A row of copper atoms on ruthenium is stretched to match the surface beneath, so its free end is pulled inwards. Let the end move by $w$, measured in surface periods $a$. The built-in tension pulls steadily, which alone would give a straight downhill line. The surface's hollows resist, and that bends the line into waves.

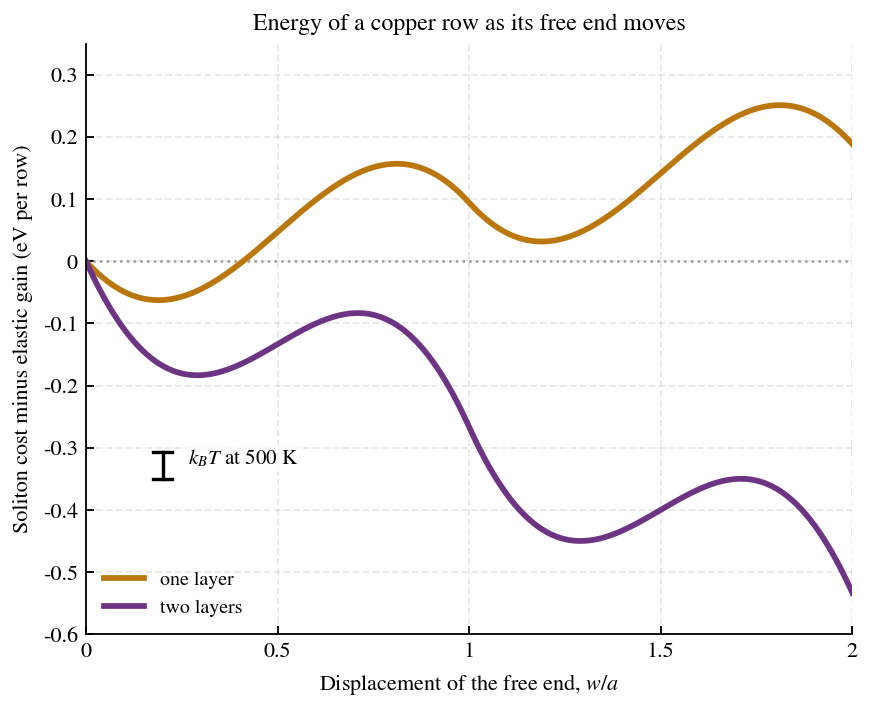

How strong is the resistance? Displaced atoms climb out of their hollows to a height in energy proportional to $\sin^2(\pi u/a)$, where $u$ is an atom's displacement. Contracting also weakens the tension, as in a stretched spring, so the row releases less energy than steady pull times distance. This shortfall goes as the local contraction squared. In the cheapest arrangement it equals the climbing energy at every point, so the contraction follows $\sin(\pi u/a)$. The tension lost at the end is the resistance, which therefore follows $\sin(\pi w/a)$ over the first period.

At the first dip, pull and resistance balance:

$$\sin\frac{\pi w}{a}=\frac{\text{pull}}{\text{greatest resistance}}.$$

Beyond the dip resistance wins and the curve climbs; past the hilltop the pull wins again. After a full period the end sits in a new hollow, leaving behind a soliton: a stretch where the atoms shift from one set of hollows to the next. Then the pattern repeats, raised or lowered by the soliton's net energy.

Now add layers that move together. With $n$ layers the pull grows as $n$. The stiffness also grows as $n$, but the hollows stay the same, so the resistance grows only as $\sqrt n$. The ratio therefore grows as $\sqrt n$.

The orange dip lies near $w/a=0.19$, giving a ratio of $\sin 34^\circ\approx0.56$. For two layers, expect $0.56\times\sqrt2\approx0.79$. Find the angle with that sine, divide by $180^\circ$, and look for the purple dip there.

The same rule reaches a thickness that isn't drawn. When the ratio is 1, dip and hilltop merge at $w/a=0.5$ and the barrier is gone:

$$n\approx\frac{1}{0.56^2}\approx3.2.$$

A four-layer row should slide in without any thermal help. This count rests on an assumed hollow depth and on stretch along the row only; a real film's sideways stretch would lower it.